# The area under the conductance spectrum

## Conventions and premises

An n-type MOS capacitor is held in depletion at temperature $T$ and driven by a small signal proportional to $e^{i\omega t}$. Capacitances and admittances are per unit area, $q$ is the elementary charge and $k$ is Boltzmann's constant. The trap density $D_{it}$ is per unit area and unit energy, so $q^2D_{it}$ is a capacitance per unit area. A density quoted per electronvolt is converted to one per joule before it is multiplied by $q^2$.

The results rest on four premises.

1. The traps are independent, hold one electron or none, and exchange electrons with the conduction band alone. Their capture coefficient $c$ (cross-section times thermal velocity) does not depend on trap energy.
2. The surface electron density follows the surface potential $\psi$ without delay, as $n_s\propto e^{q\psi/kT}$.
3. Every trap sees the same small-signal potential $\delta\psi$, so the trap admittances add to a total $Y_{it}$.
4. The trap density is uniform in energy, and energy integrals are extended over all energies.

The admittance $Y_{it}$ lies in parallel with a lossless depletion capacitance. This pair is in series with the oxide capacitance $C_{ox}$ and a specific resistance $R_s$. Subtracting the two series impedances from the terminal impedance $1/Y_m$ gives the parallel conductance:

$$G_p=\operatorname{Re}Y_{it}=\operatorname{Re}\left[\left(\frac{1}{Y_m}-R_s-\frac{1}{i\omega C_{ox}}\right)^{-1}\right].$$

The conductance spectrum is $G_p/\omega$ plotted against $\ln\omega$. Its area is

$$S=\int_0^\infty\frac{G_p}{\omega}\,\frac{d\omega}{\omega}.$$

## Problem 1. A single trap level

*Find the spectrum and its area for $N$ traps per unit area at one energy $E$.*

**Solution.** The occupancy $f$ obeys

$$\frac{df}{dt}=c\,n_s(1-f)-e_nf,$$

where $e_n$ is the emission rate. At equilibrium $f$ is the Fermi function $f_0=1/[1+e^{(E-E_F)/kT}]$. Setting $df/dt=0$ then gives $e_n=c\,n_s(1-f_0)/f_0$. Define the capture time $\tau=1/(c\,n_s)$ at the equilibrium density, so that $c\,n_s+e_n=1/(\tau f_0)$.

The signal changes the electron density by $\delta n_s=n_s\,q\,\delta\psi/kT$. To first order,

$$i\omega\,\delta f=\frac{1-f_0}{\tau}\,\frac{q\,\delta\psi}{kT}-\frac{\delta f}{\tau f_0},
\qquad
\delta f=\frac{f_0(1-f_0)}{1+i\omega\tau f_0}\,\frac{q\,\delta\psi}{kT}.$$

The traps gain the charge $-qN\,\delta f$, and the gate supplies the opposite charge. The current density is therefore $i\omega qN\,\delta f$, and the admittance of the level is

$$Y_1=\frac{i\omega C_1}{1+i\omega\tau_1},\qquad C_1=\frac{q^2N}{kT}f_0(1-f_0),\qquad \tau_1=\tau f_0 .$$

Its real part $G_1$ gives the spectrum

$$\frac{G_1}{\omega}=C_1\frac{\omega\tau_1}{1+\omega^2\tau_1^2}.$$

With $v=\omega\tau_1$ the area is

$$S_1=C_1\int_0^\infty\frac{dv}{1+v^2}=\frac{\pi}{2}C_1 .$$

The time constant sets the position of the peak and drops out of the area.

## Problem 2. A continuum of levels

*Find the spectrum of a uniform $D_{it}$ with one capture time $\tau$. Give its peak and the area accumulated up to a given frequency.*

**Solution.** Replace $N$ by $D_{it}\,dE$ and add the levels. The Fermi function satisfies $df_0=-f_0(1-f_0)\,dE/kT$, so the energy integral becomes an integral over occupancy from 0 to 1. With $x=\omega\tau$,

$$\frac{G_p}{\omega}=q^2D_{it}\int_0^1\frac{xf_0}{1+x^2f_0^2}\,df_0=q^2D_{it}\,g(x),
\qquad g(x)=\frac{\ln(1+x^2)}{2x}.$$

The condition $g'(x)=0$ reads $\ln(1+x^2)=2x^2/(1+x^2)$. Its positive root is $x_m$ = 1.98, where $g$ takes its maximum $g_m$ = 0.402.

Integration by parts gives the accumulated area in units of $q^2D_{it}$:

$$A(x)=\int_0^x\frac{\ln(1+v^2)}{2v^2}\,dv=\arctan x-\frac{\ln(1+x^2)}{2x}.$$

The function $A$ rises from 0 at $x=0$ to $\pi/2$ as $x\to\infty$. The unbroadened continuum therefore has the area $(\pi/2)\,q^2D_{it}$.

## Problem 3. Arbitrary broadening

*Let the static surface potential and the capture coefficient vary among groups of traps, with the total $D_{it}$ unchanged. Show that the area does not depend on their distribution.*

**Solution.** Take a reference group with capture coefficient $c_0$ and capture time $\tau_0$. A group with coefficient $c$ and static potential offset $\Delta\psi$ has

$$\tau=\tau_0e^{s},\qquad s=-\frac{q\,\Delta\psi}{kT}-\ln\frac{c}{c_0}.$$

The offset also moves the Fermi level relative to the trap levels. By premise 4 this leaves the density of traps at the Fermi level unchanged, so both kinds of disorder act through the single variable $s$.

Let $P(s)\ge0$ be the distribution of $s$ over the traps, with $\int P\,ds=1$. Integrals over $s$ run over the whole real line. By premise 3 the groups add:

$$\frac{G_p}{\omega}=q^2D_{it}\int P(s)\,g(\omega\tau_0e^{s})\,ds .$$

The integrand is non-negative, so Tonelli's theorem allows the frequency integral to be done first. At fixed $s$, the substitution $x=\omega\tau_0e^s$ gives $d\omega/\omega=dx/x$, and

$$S=q^2D_{it}\int P(s)\,ds\int_0^\infty g(x)\,\frac{dx}{x}.$$

The first factor is 1 by normalisation, and the second is $\pi/2$ by Problem 2. This is the **area sum rule**:

$$\boxed{\;\int_0^\infty\frac{G_p}{\omega}\,d\ln\omega=\frac{\pi}{2}\,q^2D_{it}\;}$$

Here the limits refer to $\omega$. A change of capture time slides a group's curve along the $\ln\omega$ axis and preserves its area. The rule thus holds for any normalised $P$, including skewed and discrete distributions. On a $\log_{10}\omega$ axis the area is $S/\ln10$.

## Problem 4. Border traps

*Traps with a uniform density $N_{bt}$ per unit volume and energy fill the oxide to a depth $d$. Take their capture coefficient at depth $z$ to be $c_0e^{-z/\lambda}$, with a tunnelling length $\lambda$, and keep the four premises. Find the spectrum and its area.*

**Solution.** Now $s=z/\lambda$ is uniform between 0 and $L=d/\lambda$, and $N_{bt}d$ takes the place of $D_{it}$. Since $g(xe^s)=\partial A(xe^s)/\partial s$, the average over $s$ gives

$$\frac{G_p}{\omega}=q^2N_{bt}\lambda\left[A(\omega\tau_0e^{L})-A(\omega\tau_0)\right].$$

For $\omega\tau_0\ll1\ll\omega\tau_0e^L$ the bracket tends to $\pi/2$, so the spectrum has a plateau of height $(\pi/2)\,q^2N_{bt}\lambda$. By the sum rule the area is $(\pi/2)\,q^2N_{bt}d$, which is the plateau height times $L$.

When interface and border traps are both present, their spectra add. The area then measures the sum $D_{it}+N_{bt}d$.

## Problem 5. A finite frequency window

*A sweep covers $\omega_1$ to $\omega_2$. Find the fraction of the area that it collects, and compare the density estimates from the area and from the peak height.*

**Solution.** Repeat Problem 3 with finite frequency limits. The area inside the window is $S_w=\eta S$, with

$$\eta=\frac{2}{\pi}\int P(s)\left[A(\omega_2\tau_0e^s)-A(\omega_1\tau_0e^s)\right]ds .$$

The spectrum is positive at every positive frequency, so $0<\eta<1$. The area estimate

$$D_w=\frac{2S_w}{\pi q^2}=\eta\,D_{it}$$

is therefore a lower bound on $D_{it}$, and it converges to $D_{it}$ as the window widens at both ends.

The two ends converge at different rates. For a single capture time, the area lost below the window is $A(x_1)\simeq x_1/2$ for $x_1=\omega_1\tau\ll1$. The area lost above it is $\pi/2-A(x_2)\simeq(1+\ln x_2)/x_2$ for $x_2=\omega_2\tau\gg1$. Both are in units of $q^2D_{it}$.

Reading the peak height with the unbroadened formula of Problem 2 gives a second estimate,

$$D_{pk}=\frac{(G_p/\omega)_{\max}}{g_m\,q^2}.$$

An average of $g$ cannot exceed $g_m$, so $D_{pk}\le D_{it}$. Once the peak lies inside the window, widening the window leaves this deficit unchanged.

## Problem 6. SiO₂ on 4H-SiC from 1 kHz to 100 MHz

*A model SiO₂/4H-SiC capacitor is swept over this range of $\omega/2\pi$ at 300 K. It has these assumed parameters:*

- *trap density $D_{it}$ = 5 × 10¹¹ cm⁻² eV⁻¹;*
- *capture coefficient $c_0$ = 10⁻⁸ cm³/s;*
- *effective density of conduction-band states $N_c$ = 2 × 10¹⁹ cm⁻³;*
- *a Gaussian $P(s)=e^{-s^2/2\sigma^2}/(\sigma\sqrt{2\pi})$ with $\sigma$ = 2 or 4, to be compared with the unbroadened case $\sigma=0$.*

*The bias places the Fermi level at the reference surface potential a distance $\Delta E$ = 0.3 eV below the conduction-band edge.*

*(a) Locate the unbroadened peak and compare hole capture with electron capture. (b) Find the full area and both density estimates. (c) Find the area estimate for $\sigma$ = 2 when the bias is changed to $\Delta E$ = 0.45 eV.*

**Solution.** (a) The surface density is $n_s=N_ce^{-\Delta E/kT}$ = 1.82 × 10¹⁴ cm⁻³, which gives $\tau_0=1/(c_0n_s)$ = 548 ns. The unbroadened peak lies at $x_m/(2\pi\tau_0)$ = 575 kHz, inside the window.

For the holes, assume the same effective density of states and capture coefficient as for the electrons. The ratio of the hole and electron capture rate constants is then

$$\frac{p_s}{n_s}=e^{-(E_g-2\Delta E)/kT},$$

where $p_s$ is the surface hole density. Take the compiled band gap of 4H-SiC, $E_g$ = 3.26 eV (Deguchi 2016), to apply at this temperature. The ratio is 2.1 × 10⁻⁴⁵, consistent with premise 1.

(b) The trap capacitance is $q^2D_{it}$ = 80.1 nF/cm². The sum rule gives the full area $S$ = 126 nF/cm² for all three values of $\sigma$.

The window runs from $\omega_1\tau_0$ = 0.00344 to $\omega_2\tau_0$ = 344. Numerical maximisation of the spectrum of Problem 3 gives the peak heights, and the integral of Problem 5 gives $\eta$.

| $\sigma$ | Peak of $G_p/\omega$ (nF/cm²) | $D_{pk}$ (cm⁻² eV⁻¹) | $\eta$ | $D_w$ (cm⁻² eV⁻¹) |
|---|---|---|---|---|
| 0 | 32.2 | 5.00 × 10¹¹ | 0.986 | 4.93 × 10¹¹ |
| 2 | 19.0 | 2.94 × 10¹¹ | 0.952 | 4.76 × 10¹¹ |
| 4 | 11.4 | 1.77 × 10¹¹ | 0.800 | 4.00 × 10¹¹ |

In both broadened cases the area estimate is closer to the model's density than the peak estimate. At $\sigma$ = 4 the peak height recovers 35% of $D_{it}$, while the area recovers 80% with no knowledge of $P$. The remaining area lies outside the window.

The peak drops and the wings spread past the window edges $\omega_1$ and $\omega_2$ as $\sigma$ grows, yet each spectrum keeps the same full area of 126 nF/cm² over $\ln\omega$. The curves show $G_p/\omega$ against frequency for $\sigma$ = 0, 2 and 4, with $D_{it}$ = 5 × 10¹¹ cm⁻² eV⁻¹ and $\tau_0$ = 548 ns held fixed.

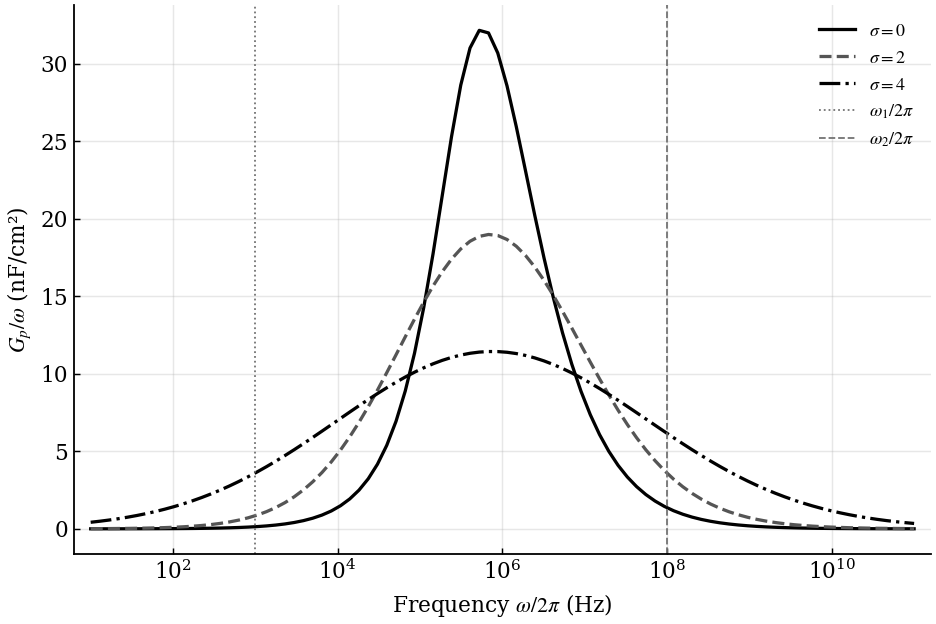

(c) The capture time grows as $e^{\Delta E/kT}$. The peak therefore crosses the whole window when $\Delta E$ changes by $kT\ln(\omega_2/\omega_1)$ = 0.298 eV.

At $\Delta E$ = 0.45 eV the capture time is 0.181 ms, and the unbroadened peak has moved to 1.74 kHz, near the lower edge. For $\sigma$ = 2 the collected fraction falls from 0.952 to 0.623, giving $D_w$ = 3.12 × 10¹¹ cm⁻² eV⁻¹.

The model's trap density is the same at both biases, and so is the full area of 126 nF/cm². The apparent fall of $D_w$ towards midgap comes from area that has moved below 1 kHz. Dividing each $D_w$ by its own $\eta$ returns the uniform density of 5 × 10¹¹ cm⁻² eV⁻¹.